\section*{Fractional charge at dissociation: Na atom and Au cluster}

\subsection*{Problem}

A Na atom (site $A$) lies at distance $R$ from the centre of an Au cluster of radius $r$ (site $B$). Use spin-unpolarised self-consistent-charge density-functional tight binding (SCC-DFTB) at zero electronic temperature. Premises:
\begin{itemize}
\item Each site has one active orbital, with occupation $0\le n_X\le 2$ and $n_X=1$ when neutral. The pair is neutral.
\item $R\ge 2r$. Overlap, hopping and the repulsive pair potential are set to zero.
\item The sites interact as unpolarisable point charges: $\gamma=\kappa/R$, with $\kappa=e^2/(4\pi\varepsilon_0)=1.440$ eV\,nm.
\item Na $3s$ orbital: assumed level $\epsilon_A=-2.8$ eV (vacuum level at zero) and assumed Hubbard parameter $U_A=4.5$ eV.
\item The cluster is assumed to charge like a conducting sphere, with neutral level $\epsilon_B=-W$ at every $r$. Here $W=5.33$ eV is the work function of Au(111) (compiled value, Patra 2017).
\end{itemize}
All results belong to this model.

\begin{enumerate}
\item[(a)] Derive the number $q$ of electrons transferred from Na to the cluster, and the energy relative to the neutral fragments.
\item[(b)] Evaluate both for $r=1$ nm, at $R=10$ nm and for $R\to\infty$. Find the long-range tail and the force.
\item[(c)] Compare with the same energy function restricted to integer $q$.
\item[(d)] For $R\to\infty$, repeat with $r=0.5$, $2$ and $4$ nm and with $r\to\infty$. At which radius does the fractional state lie furthest below the best integer state?
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Level alignment.}
Bringing $q$ electrons onto the sphere costs the electrostatic work
\begin{equation}
\int_0^q \frac{\kappa s}{r}\,ds=\tfrac12 U_Bq^2,\qquad U_B=\frac{\kappa}{r}.
\end{equation}
Without overlap and hopping the Hamiltonian is diagonal, and the Mulliken populations equal the occupations. With electron excess $\delta_X=n_X-1$,
\begin{equation}
E=n_A\epsilon_A+n_B\epsilon_B+\tfrac12U_A\delta_A^2+\tfrac12U_B\delta_B^2+\gamma\,\delta_A\delta_B .
\end{equation}
Put $\delta_A=-q$, $\delta_B=q$; shell filling requires $|q|\le1$. Subtract the neutral energy:
\begin{equation}\label{eq:parabola}
\Delta E(q)=-Dq+\tfrac12Kq^2,
\end{equation}
where
\begin{equation}
D=\epsilon_A-\epsilon_B,\qquad U=U_A+U_B,\qquad K=U-\frac{2\kappa}{R}.
\end{equation}
The self-consistent levels $\tilde\epsilon_X=\partial E/\partial n_X$ are
\begin{equation}
\tilde\epsilon_A=\epsilon_A-(U_A-\gamma)q,\qquad
\tilde\epsilon_B=\epsilon_B+(U_B-\gamma)q .
\end{equation}
Thus $d\Delta E/dq=\tilde\epsilon_B-\tilde\epsilon_A=Kq-D$. For $D>0$ and $K>0$, charge flows until the levels align or the Na orbital is empty: $q_*=\min(1,D/K)$.

Here $D=2.53$ eV, and $R\ge2r$ gives $K\ge U_A>D$. The cap is not reached, so
\begin{equation}\label{eq:min}
q_*=\frac{\epsilon_A-\epsilon_B}{U_A+U_B-2\kappa/R},\qquad
\Delta E_*=-\frac{(\epsilon_A-\epsilon_B)^2}{2\,(U_A+U_B-2\kappa/R)} .
\end{equation}

\paragraph{(b) Numbers and tail.}
For $r=1$ nm: $U_B=1.44$ eV and $U=5.94$ eV. At $R=10$ nm: $2\kappa/R=0.288$ eV. Then
\begin{equation}
q_*=\frac{2.53\ \mathrm{eV}}{5.652\ \mathrm{eV}}=0.448,\qquad
\Delta E_*=-\tfrac12Dq_*=-0.566\ \mathrm{eV}.
\end{equation}
The levels meet at $\tilde\epsilon_A=\tilde\epsilon_B=-4.75$ eV. For $R\to\infty$,
\begin{equation}
q_\infty=\frac{D}{U}=0.426,\qquad
\Delta E_\infty=-\frac{D^2}{2U}=-0.539\ \mathrm{eV}.
\end{equation}
The separated fragments keep fractional charges: $+q_\infty e$ on Na, $-q_\infty e$ on the cluster.

Subtract the limit from \eqref{eq:min}, using $U-K=2\kappa/R$:
\begin{equation}
\Delta E_*-\Delta E_\infty=-\frac{D^2}{2}\,\frac{U-K}{KU}
=-\frac{\kappa\,q_*q_\infty}{R}
=-\frac{\kappa\,q_\infty^2}{R}+O(R^{-2}).
\end{equation}
At $R=10$ nm this difference is $-27.5$ meV; the leading term gives $-26.1$ meV.

Since $\Delta E$ is stationary in $q$, the force follows from the explicit $R$ dependence of \eqref{eq:parabola}:
\begin{equation}
F=-\frac{d\Delta E_*}{dR}=-\frac{\kappa\,q_*^2}{R^2}=-2.89\ \mathrm{meV/nm}.
\end{equation}
The negative sign means attraction.

\paragraph{(c) Integer charges.}
The neutral pair has $\Delta E(0)=0$. Reverse transfer costs $\Delta E(-1)=D+K/2>0$ and drops out. The ion pair has
\begin{equation}
\Delta E(1)=-D+\frac{K}{2}=I_A-A_B-\frac{\kappa}{R},
\end{equation}
with the model's Na ionisation energy $I_A=-\epsilon_A+U_A/2=5.05$ eV and cluster electron affinity $A_B=W-U_B/2=4.61$ eV.

At $R=10$ nm, $\Delta E(1)=0.296$ eV, and it rises with $R$. From this distance outward the best integer state is neutral, with no tail and no force.

A statistical mixture of the neutral pair and the ion pair, with weights $1-q$ and $q$, has energy $q\,\Delta E(1)$. This is linear in $q$, so an endpoint minimises it. By \eqref{eq:parabola},
\begin{equation}
\Delta E(q)-q\,\Delta E(1)=-\tfrac12K\,q(1-q)<0\qquad(0<q<1).
\end{equation}
The SCC energy sags below the straight line. Its curvature $K$ tends to $U$, not to zero, so the sag survives dissociation.

Completing the square gives $\Delta E(q)=\Delta E_*+\tfrac12K(q-q_*)^2$. The fractional state therefore lies below the best integer state by
\begin{equation}\label{eq:gap}
G=\min[0,\Delta E(1)]-\Delta E_*=\tfrac12K\,[\min(q_*,1-q_*)]^2 .
\end{equation}
For $r=1$ nm and $R=10$ nm, $G=0.566$ eV.

\paragraph{(d) Cluster size.}
Take $R\to\infty$ first, so that $K=U_A+\kappa/r$ and
\begin{equation}
q_\infty(r)=\frac{D}{U_A+\kappa/r}.
\end{equation}

\begin{center}
\begin{tabular}{cccccc}
\hline
$r$ (nm) & $U_B$ (eV) & $q_\infty$ & $\Delta E_\infty$ (eV) & $\Delta E(1)$ (eV) & $G$ (eV)\\
\hline
$0.5$ & $2.88$ & $0.343$ & $-0.434$ & $1.160$ & $0.434$\\
$1$ & $1.44$ & $0.426$ & $-0.539$ & $0.440$ & $0.539$\\
$2$ & $0.72$ & $0.485$ & $-0.613$ & $0.080$ & $0.613$\\
$4$ & $0.36$ & $0.521$ & $-0.659$ & $-0.100$ & $0.559$\\
$\infty$ & $0$ & $0.562$ & $-0.711$ & $-0.280$ & $0.431$\\
\hline
\end{tabular}
\end{center}

The SCC charge grows smoothly with $r$ towards $D/U_A<1$: it is fractional at every size. The best integer charge jumps from $0$ to $1$ where $\Delta E(1)=0$, that is at $U=2D$ or $q_\infty=1/2$:
\begin{equation}
r_c=\frac{\kappa}{2D-U_A}=\frac{1.440\ \mathrm{eV\,nm}}{0.560\ \mathrm{eV}}=2.57\ \mathrm{nm}.
\end{equation}
For $r>r_c$ the integer state has the tail $-\kappa/R$; the SCC tail is weaker by the factor $q_\infty^2$.

Compared with the best integer energy $\min[0,\Delta E(1)]$, the SCC energy $\Delta E_\infty$ is lower at every cluster radius; the figure shows both and their difference $G$ for $R\to\infty$, with $D=2.53$ eV and $U_A=4.5$ eV held fixed. The SCC energy falls smoothly with $r$, whereas the integer energy stays at zero up to $r_c=2.57$ nm and then falls more steeply as the ion pair takes over. This kink gives $G$ a cusp at $r_c$.

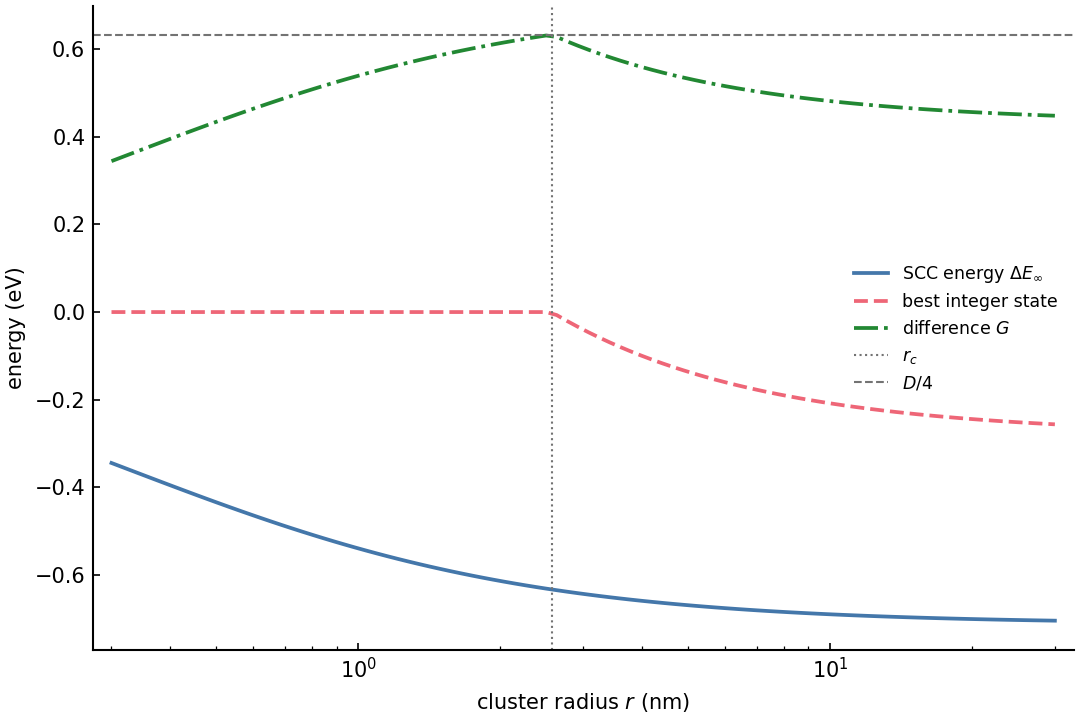

Insert $K=D/q_\infty$ in \eqref{eq:gap}. Below $r_c$, $G=Dq_\infty/2$ rises with $r$. Above $r_c$, $G=D(1-q_\infty)^2/(2q_\infty)$ falls. The maximum is at $r_c$:
\begin{equation}
G_{\max}=\frac{D}{4}=0.6325\ \mathrm{eV}.
\end{equation}